# The triplet mechanism of CIDEP

Chemically induced dynamic electron polarisation (CIDEP) is a non-equilibrium population difference between the spin levels of radicals formed in a reaction. In the triplet mechanism it arises before the radicals exist. A triplet molecule is born with unequal populations of its zero-field states. The magnetic field and the zero-field splitting together convert this inequality into a polarisation along the field, and a reaction passes to the radicals the part that relaxation has not removed.

## 1. Premises and conventions

Spin operators are dimensionless, and Hamiltonians are in angular frequency units. The field lies along the laboratory axis $z$. The molecular axes are $X,Y,Z$, and $Z$ points along the unit vector $\mathbf n$, with polar angles $\theta,\phi$. A bar denotes the uniform average over $\mathbf n$.

**Premise 1: Hamiltonian.** The triplet has spin $S=1$, an isotropic positive $g$ factor and an axial zero-field splitting $D$:

$$H=\omega_0S_z+DQ,\qquad Q=(\mathbf n\cdot\mathbf S)^2-\tfrac23,\qquad \omega_0=\frac{g\mu_BB}{\hbar}>0. \tag{1}$$

Thus $m=+1$ is the upper Zeeman level. In zero field the state $T_Z$, with $\mathbf n\cdot\mathbf S=0$, lies at $-2D/3$. The states $T_X$ and $T_Y$, with $(\mathbf n\cdot\mathbf S)^2=1$, lie at $+D/3$.

**Premise 2: birth.** At $t=0$ intersystem crossing creates triplets with uniformly distributed orientations. It puts population $P_Z$ into $T_Z$ and $P_\perp$ into each of $T_X$ and $T_Y$, without coherence between them. We have $2P_\perp+P_Z=1$ and define the population excess $c=P_\perp-P_Z$.

**Premise 3: tumbling.** The orientation follows a classical, isotropic Markov process that does not depend on the spin. Its generator $\Gamma$ multiplies a spherical harmonic of rank $l$ by $-1/\tau_l$, with $1/\tau_0=0$ and $1/\tau_l\ge1/\tau_2$ for $l>2$. Rotational diffusion with coefficient $D_r$ is such a process, with $1/\tau_l=l(l+1)D_r$. So are jumps to a random orientation, for which $\Gamma f=(\bar f-f)/\tau_2$. The model contains no other source of triplet relaxation and leaves out the Boltzmann polarisation of the triplet.

**Premise 4: reaction.** The triplet disappears by reacting with a closed-shell partner at a rate $k_r$ that is independent of spin state and orientation. The reaction produces two radicals and leaves the electron spin state unchanged. The radicals separate and are observed before their spin populations change.

**Premise 5: nuclei.** The nuclear spins are unpolarised and take no part in the triplet dynamics or in the reaction. The radicals have the Larmor frequency $\omega_0$, and their hyperfine couplings are much smaller than $\omega_0$.

**Premise 6: weak coupling.** The zero-field splitting is small, $|D|\ll k$, where

$$k=\frac1{\tau_2}+k_r. \tag{2}$$

Where the spin vector of the triplet acts back on the rest of its spin state, it is replaced by its orientational average. This closure enters in Section 7.

## 2. The state at birth

> **Predict.** The three zero-field states are unequally populated. Does the newborn triplet have a nonzero $\langle S_z\rangle$?

The operator $(\mathbf n\cdot\mathbf S)^2$ projects on the pair $T_X,T_Y$, and $1-(\mathbf n\cdot\mathbf S)^2$ projects on $T_Z$. Premise 2 therefore gives the density matrix

$$\rho(\mathbf n,0)=P_Z+c\,(\mathbf n\cdot\mathbf S)^2=\tfrac13+cQ, \tag{3}$$

where we used $P_Z+\tfrac23c=\tfrac13(P_Z+2P_\perp)=\tfrac13$.

This matrix is diagonal in the basis quantised along $\mathbf n$, so the spin components perpendicular to $\mathbf n$ have zero mean. It gives equal weight to $\mathbf n\cdot\mathbf S=+1$ and $-1$, so the parallel component has zero mean as well. The answer is no: for each orientation the triplet is born with $\langle\mathbf S\rangle=0$. It has *alignment*, meaning order of the quadrupolar type described by $Q$, but no polarisation.

> **Predict.** Can either term of $H$ create $\langle S_z\rangle$ without the other?

Neither can. If $D=0$, then $S_z$ commutes with $H$ and keeps its initial mean of zero. If $\omega_0=0$, the ensemble has no preferred direction, so its mean spin vector vanishes. The polarisation must therefore vanish with $D$ and with $\omega_0$.

## 3. Splitting $Q$ by its effect on $m$

To follow $Q$ in the field, we sort its terms by how much they change the Zeeman quantum number. With $S_\pm=S_x\pm iS_y$,

$$\mathbf n\cdot\mathbf S=\cos\theta\,S_z+\tfrac12\sin\theta\,\big(e^{-i\phi}S_++e^{i\phi}S_-\big).$$

Squaring, and using $S_+S_-+S_-S_+=2(2-S_z^2)$, gives $Q=\sum_{q=-2}^{2}Q_q$ with

$$\begin{aligned}Q_0&=\tfrac12(3\cos^2\theta-1)\big(S_z^2-\tfrac23\big),\\ Q_{\pm1}&=\tfrac12\sin\theta\cos\theta\;e^{\mp i\phi}\,(S_zS_\pm+S_\pm S_z),\\ Q_{\pm2}&=\tfrac14\sin^2\theta\;e^{\mp2i\phi}\,S_\pm^2.\end{aligned} \tag{4}$$

Each angular factor is a spherical harmonic of rank 2. The operator $Q_q$ changes $m$ by $q$, so

$$[S_z,Q_q]=q\,Q_q. \tag{5}$$

Write the Zeeman states as $|+\rangle,|0\rangle,|-\rangle$. Since $S_+=\sqrt2\,(|+\rangle\langle0|+|0\rangle\langle-|)$, we have

$$Q_1=\frac{\sin\theta\cos\theta}{\sqrt2}\,e^{-i\phi}\big(|+\rangle\langle0|-|0\rangle\langle-|\big),\qquad Q_2=\frac{\sin^2\theta}{2}\,e^{-2i\phi}\,|+\rangle\langle-|, \tag{6}$$

and $Q_{-q}=Q_q^\dagger$.

> **Predict.** The eigenvalues of $Q$ are $\tfrac13,\tfrac13,-\tfrac23$, so $\mathrm{Tr}\,Q^2=\tfrac23$. How is this total shared among the five values of $q$ after averaging over orientations?

A product $Q_qQ_{q'}$ has no diagonal elements unless $q'=-q$. From (4) and (6) the nonzero traces are

$$\mathrm{Tr}\,Q_0^2=\tfrac16(3\cos^2\theta-1)^2,\qquad \mathrm{Tr}(Q_1Q_{-1})=\sin^2\theta\cos^2\theta,\qquad \mathrm{Tr}(Q_2Q_{-2})=\tfrac14\sin^4\theta.$$

The averages $\overline{\cos^2\theta}=\tfrac13$ and $\overline{\cos^4\theta}=\tfrac15$ give $\overline{(3\cos^2\theta-1)^2}=\tfrac45$, $\overline{\sin^2\theta\cos^2\theta}=\tfrac2{15}$ and $\overline{\sin^4\theta}=\tfrac8{15}$. The five shares are thus equal:

$$\overline{\mathrm{Tr}(Q_qQ)}=\tfrac2{15}\qquad\text{for each }q. \tag{7}$$

## 4. The state at the moment of reaction

By Premises 1, 3 and 4, spin motion, tumbling and reaction combine in the stochastic Liouville equation

$$\frac{\partial\rho}{\partial t}=-i[H,\rho]+\Gamma\rho-k_r\rho.$$

> **Predict.** Triplets react at different times. Which single matrix describes the spin state that the radicals receive?

During $dt$ the amount $k_r\rho\,dt$ is converted to radicals. The matrix we need is the sum of these contributions,

$$\sigma(\mathbf n)=k_r\int_0^\infty\rho(\mathbf n,t)\,dt.$$

Multiply the Liouville equation by $k_r$ and integrate over time. The left side gives $-k_r\rho(\mathbf n,0)$, because $\rho$ decays to zero. With (3),

$$(k_r-\Gamma)\sigma+i[H,\sigma]=k_r\big(\tfrac13+cQ\big). \tag{8}$$

Taking the trace and averaging gives $\mathrm{Tr}\,\bar\sigma=1$, so $\bar\sigma$ is a normalised density matrix. We define the polarisation at reaction, $M$, and five alignment components, $A_q$:

$$M=\overline{\mathrm{Tr}(S_z\sigma)},\qquad A_q=\overline{\mathrm{Tr}(Q_q\sigma)}.$$

To obtain their equations, multiply (8) by $S_z$ or by $Q_q$, take the trace and average. Two rules do the work. First, cyclic invariance of the trace gives $\mathrm{Tr}(O[H,\sigma])=\mathrm{Tr}([O,H]\sigma)$ for any operator $O$. Second, a factor of rank $l$ in the average picks out the rank-$l$ part of $\sigma$, by orthogonality of the spherical harmonics, so $-\Gamma$ becomes $1/\tau_l$.

> **Predict.** Which damping rate appears in the equation for $M$, and which in the equation for $A_q$?

The operator $S_z$ does not depend on orientation, so $M$ is damped at the rate $k_r$. By (5), $[S_z,H]=D\sum_q qQ_q$, and Section 2 showed that the source term has no spin vector. Hence

$$k_rM=-iD\sum_{q=-2}^{2}q\,A_q. \tag{9}$$

The operator $Q_q$ has rank 2, so $A_q$ is damped at the rate $k_r+1/\tau_2=k$. Its commutator is $[Q_q,H]=-q\omega_0Q_q+D[Q_q,Q]$, and its source follows from (7) and $\mathrm{Tr}\,Q_q=0$. Hence

$$(k-iq\omega_0)A_q+iD\,C_q=\tfrac2{15}k_rc,\qquad C_q=\overline{\mathrm{Tr}\big([Q_q,Q]\,\sigma\big)}. \tag{10}$$

Equations (9) and (10) follow from (8) without approximation.

## 5. The polarisation to first order in $D$

Equation (9) already carries a factor $D$. For $M$ to first order we therefore need $A_q$ at $D=0$:

$$A_q=\frac{2}{15}\,\frac{k_rc}{k-iq\omega_0}.$$

> **Predict.** Insert this in (9). What is the relative weight of the terms with $|q|=2$ and $|q|=1$?

The term $q=0$ drops out. The terms $q$ and $-q$ combine into a real quantity,

$$-iq\left[\frac1{k-iq\omega_0}-\frac1{k+iq\omega_0}\right]=\frac{2q^2\omega_0}{k^2+q^2\omega_0^2}.$$

The numerators are in the ratio 4 to 1. One factor of $q$ is the change in $m$, and the other comes from the precession frequency $q\omega_0$. Adding $q=1$ and $q=2$ and cancelling $k_r$ gives the first-order polarisation

$$\boxed{M_0=\frac4{15}\,cD\left[\frac{\omega_0}{\omega_0^2+k^2}+\frac{4\omega_0}{4\omega_0^2+k^2}\right]} \tag{11}$$

It vanishes with $D$ and with $\omega_0$, as Section 2 required. For later use we abbreviate

$$J=\frac1{\omega_0^2+k^2}+\frac4{4\omega_0^2+k^2},\qquad M_0=\frac4{15}\,cD\,\omega_0J.$$

Since $\int_0^\infty e^{-kt}\sin\omega t\,dt=\omega/(\omega^2+k^2)$, the result can also be written

$$M_0=\frac4{15}\,cD\int_0^\infty e^{-kt}\,\big(\sin\omega_0t+2\sin2\omega_0t\big)\,dt.$$

The integrand starts at zero, because at birth the alignment commutes with $DQ$. The field then turns the alignment away from the molecular frame, at the frequencies $\omega_0$ and $2\omega_0$, and the zero-field interaction acts on it to produce $\langle S_z\rangle$. Tumbling and reaction end this process at the combined rate $k$.

> **Predict.** What happens to $M_0$ for very large and for very small $k$?

Both terms of (11) decrease in magnitude as $k$ grows. The two limits are

$$M_0\to\frac{4cD\omega_0}{3k^2}\quad(k\gg\omega_0),\qquad M_0\to\frac{8cD}{15\,\omega_0}\quad(k\ll\omega_0). \tag{12}$$

In the first, the alignment is lost before it has precessed through a large angle. The second is the static limit, to which the two terms of (11) contribute equally.

## 6. The static limit by a second route

Take molecules that do not rotate, with $|D|\ll\omega_0$ and $k_r\ll\omega_0$. Coherences between eigenstates of $H$ oscillate many times during the lifetime and average out of $\sigma$. What remains are the populations of the eigenstates.

> **Predict.** The diagonal elements of $Q$ in $|+\rangle$ and $|-\rangle$ are equal. Where can a population difference between the outer levels come from?

It comes from the mixing of the Zeeman states by $DQ$. First-order perturbation theory gives the eigenstates

$$|\tilde m\rangle=|m\rangle+\frac D{\omega_0}\sum_{m'\ne m}\frac{\langle m'|Q|m\rangle}{m-m'}\,|m'\rangle.$$

Their populations in the state (3) are, to the same order,

$$N_m=\frac13+c\,\langle m|Q|m\rangle+\frac{2cD}{\omega_0}\sum_{m'\ne m}\frac{|\langle m'|Q|m\rangle|^2}{m-m'}.$$

By (6), the squared matrix elements are $\tfrac12\sin^2\theta\cos^2\theta$ between adjacent levels and $\tfrac14\sin^4\theta$ between the outer levels. The denominators are $1$ and $2$ for $m=+1$, and $-1$ and $-2$ for $m=-1$. The mean of $S_z$ in $|\tilde m\rangle$ is still $m$ to first order, so

$$\langle S_z\rangle=N_+-N_-=\frac{2cD}{\omega_0}\Big(\sin^2\theta\cos^2\theta+\tfrac14\sin^4\theta\Big). \tag{13}$$

The bracket averages to $\tfrac2{15}+\tfrac2{15}=\tfrac4{15}$. We recover $8cD/(15\omega_0)$, with the same sign and factor as in (12). This route shows that the static value holds for $|D|\ll\omega_0$, whatever the ratio of $D$ to $k_r$.

## 7. Relaxation competes with reaction

We now restore the term $C_q$ of (10).

> **Predict.** Which part of the spin state enters $C_q$, and which part of that survives rapid tumbling?

Use the Cartesian basis of the triplet, in which $(S_a)_{bd}=-i\epsilon_{abd}$ and $Q$ is the symmetric matrix $\tfrac13-\mathbf n\mathbf n^{\mathsf T}$. Each $Q_q$ is a Fourier component of $Q$ in $\phi$ and is therefore symmetric too. The commutator of two symmetric matrices is antisymmetric, and every antisymmetric $3\times3$ matrix is a combination of $S_x,S_y,S_z$. So $C_q$ depends on $\sigma$ through the spin vector $\mathbf v(\mathbf n)=\mathrm{Tr}(\mathbf S\sigma)$.

Expand $\mathbf v$ in spherical harmonics. Odd ranks are absent, because (8) is unchanged under $\mathbf n\to-\mathbf n$. The operator $k_r-\Gamma$ damps the ranks $l\ge2$ at rates of at least $k$, but it damps rank 0 at the rate $k_r$. The isotropic part is thus the one that tumbling does not erase, however short $\tau_2$ is. Premise 6 keeps this part and drops the others, which amounts to

$$C_q=\mathrm{Tr}\Big(\overline{[Q_q,Q]}\;\bar\sigma\Big).$$

The average over $\phi$ removes every term of the commutator except $[Q_q,Q_{-q}]$. From (6),

$$[Q_1,Q_{-1}]=\tfrac12\sin^2\theta\cos^2\theta\;S_z,\qquad [Q_2,Q_{-2}]=\tfrac14\sin^4\theta\;S_z.$$

These average to $S_z/15$ and $2S_z/15$. Reversing the sign of $q$ reverses the commutator, so $C_q=qM/15$ for each $q$. Equation (10) becomes

$$A_q=\frac{2k_rc-iqDM}{15\,(k-iq\omega_0)}.$$

> **Predict.** Put this into (9). Does the new term increase or reduce $|M|$?

The first part of the numerator reproduces $k_rM_0$. The second part brings the factor $(-i)^2=-1$:

$$k_rM=k_rM_0-\frac{D^2M}{15}\sum_{q=-2}^{2}\frac{q^2}{k-iq\omega_0}.$$

Pairing $q$ with $-q$ shows that the sum equals $2kJ$, which is positive. The new term is a loss, and we write it as $-M/T_1$ with

$$\frac1{T_1}=\frac2{15}D^2\left[\frac{k}{\omega_0^2+k^2}+\frac{4k}{4\omega_0^2+k^2}\right]. \tag{14}$$

Solving $k_rM=k_rM_0-M/T_1$ gives

$$\boxed{M=M_0\,\frac{k_rT_1}{1+k_rT_1}} \tag{15}$$

To see what $T_1$ means, repeat the calculation with the initial state $\tfrac13+\tfrac12M_iS_z$, which has polarisation $M_i$ and no alignment. The source in (10) vanishes, and the right side of (9) gains the term $k_rM_i$. The same steps give (15) with $M_i$ in place of $M_0$. For $k_r\tau_2\ll1$ we have $k\approx1/\tau_2$, so $T_1$ does not depend on $k_r$, and

$$\frac{k_rT_1}{1+k_rT_1}=\int_0^\infty k_re^{-k_rt}\,e^{-t/T_1}\,dt.$$

This is an exponential decay of the polarisation, averaged over the reaction times. Thus $T_1$ is the spin–lattice relaxation time of the triplet. For faster reactions, (14) includes the shortening of the correlation time from $\tau_2$ to $1/k$.

> **Predict.** Does a larger $|D|$ necessarily give a larger polarisation?

It does not, because $M_0$ grows as $D$ while $1/T_1$ grows as $D^2$. For $k_rT_1\gg1$ we have $M\approx M_0$. For $k_rT_1\ll1$ the factor $J$ cancels, and

$$M\approx M_0k_rT_1=\frac{2c\,\omega_0k_r}{Dk}. \tag{16}$$

In this regime the polarisation is inversely proportional to $D$.

## 8. From the triplet to the EPR lines

Define the polarisation of a radical as $p=n_\alpha-n_\beta$. Here $n_\alpha$ and $n_\beta$ are the fractional populations of its upper ($m_s=+\tfrac12$) and lower ($m_s=-\tfrac12$) levels.

> **Predict.** One triplet yields two radicals. Is $p$ equal to $M$ or to $M/2$?

By Premise 4 the pair is born in the state $\bar\sigma$, with $|+\rangle=\alpha\alpha$, $|0\rangle=(\alpha\beta+\beta\alpha)/\sqrt2$ and $|-\rangle=\beta\beta$. For either radical,

$$n_\alpha=\bar\sigma_{++}+\tfrac12\bar\sigma_{00},\qquad n_\beta=\bar\sigma_{--}+\tfrac12\bar\sigma_{00}.$$

The difference is $\bar\sigma_{++}-\bar\sigma_{--}=M$. Each radical carries half of the spin, $\langle s_z\rangle=M/2$, and has the full polarisation. Under Premises 1 to 6, both radicals therefore have

$$\boxed{p=\frac4{15}\,cD\left[\frac{\omega_0}{\omega_0^2+k^2}+\frac{4\omega_0}{4\omega_0^2+k^2}\right]\frac{k_rT_1}{1+k_rT_1}} \tag{17}$$

All factors other than $cD$ are positive. If $cD>0$, the zero-field states of higher energy are the more populated ones, the upper radical level is overpopulated, and the EPR signal is emissive. If $cD<0$, it is absorptive.

> **Predict.** Do the low-field and high-field hyperfine lines receive different polarisations?

By Premise 5 the state of a radical is the product of its electron state and a uniform distribution over its $N$ nuclear configurations. Each allowed EPR transition flips the electron within one configuration, so each has the population difference $p/N$. At thermal equilibrium at temperature $T$ the difference is $p_{\rm eq}/N$, where the Boltzmann distribution over the two Zeeman levels gives

$$p_{\rm eq}=-\tanh\frac{\hbar\omega_0}{2k_BT}. \tag{18}$$

Every hyperfine line is therefore its equilibrium line multiplied by the same factor $p/p_{\rm eq}$. The relative intensities within the spectrum of each radical are unchanged.

## 9. Illustration: duroquinone and triethylamine at X band

Consider a model of triplet duroquinone that accepts an electron from triethylamine, at $\omega_0/2\pi$ = 9.5 GHz and $T$ = 300 K. The amine concentration is 0.5 mol/L. The molecular parameters are assumed round values, so the results belong to the model and are not data for the real compounds. We assume:

- an axial splitting $D/2\pi$ = 3 GHz, taken positive;
- a population $P_Z$ = 0.1, which gives $P_\perp$ = 0.45 and $c$ = 0.35;
- a correlation time $\tau_2$ = 10 ps;
- a bimolecular rate constant of 2 × 10⁹ L/(mol s), whose product with the amine concentration is $k_r$.

> **Predict.** Are the lines emissive or absorptive? Is $M_0$ above or below its static limit?

Since $cD>0$ the lines are emissive, and since $k>0$ the value of $M_0$ lies below the static limit. The formulas give:

| Quantity | Equation | Value |
|---|---|---|
| $\omega_0$ | | 5.97 × 10¹⁰ rad/s |
| $k_r$ | | 1.00 × 10⁹ s⁻¹ |
| $k$ | (2) | 1.01 × 10¹¹ s⁻¹ |
| $D/k$ | | 0.187 |
| static limit of $M_0$ | (12) | 0.0589 |
| $M_0$ | (11) | 0.0248 |
| $T_1$ | (14) | 0.885 ns |
| $k_rT_1/(1+k_rT_1)$ | (15) | 0.469 |
| $p$ | (17) | 0.0116 |
| $p_{\rm eq}$ | (18) | −7.60 × 10⁻⁴ |

The closure of Premise 6 can be checked at these parameters. Solving (8) numerically for random jumps, with no closure and with six-point Gauss–Legendre quadrature in $\cos\theta$, gives $p$ = 0.0116. This agrees with (17) to within 3 percent.

In the model, the finite rate $k$ reduces the polarisation to 42 percent of its static limit, and 47 percent of that survives triplet relaxation to reach the radicals. Every hyperfine line of the quinone radical anion and of the amine radical cation starts in emission, with 15 times the magnitude of its equilibrium intensity.

Would a different zero-field splitting give a larger polarisation? The plot shows (17) against $D/2\pi$ with $\omega_0/2\pi$ = 9.5 GHz, $c$ = 0.35, $\tau_2$ = 10 ps and $k_r$ = 1.00 × 10⁹ s⁻¹ held fixed: $p$ follows $M_0$ at small $D$ and approaches the $1/D$ law (16) at large $D$, where Premise 6 is less well satisfied. The broad maximum between these regimes lies at $k_rT_1=1$, or $D/2\pi$ = 2.8 GHz, so the assumed 3 GHz already gives almost the largest polarisation possible at these parameters.

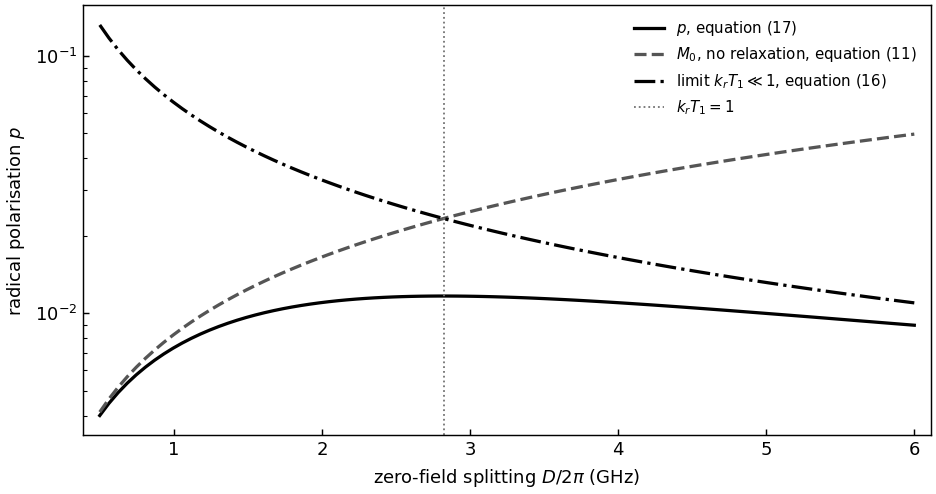

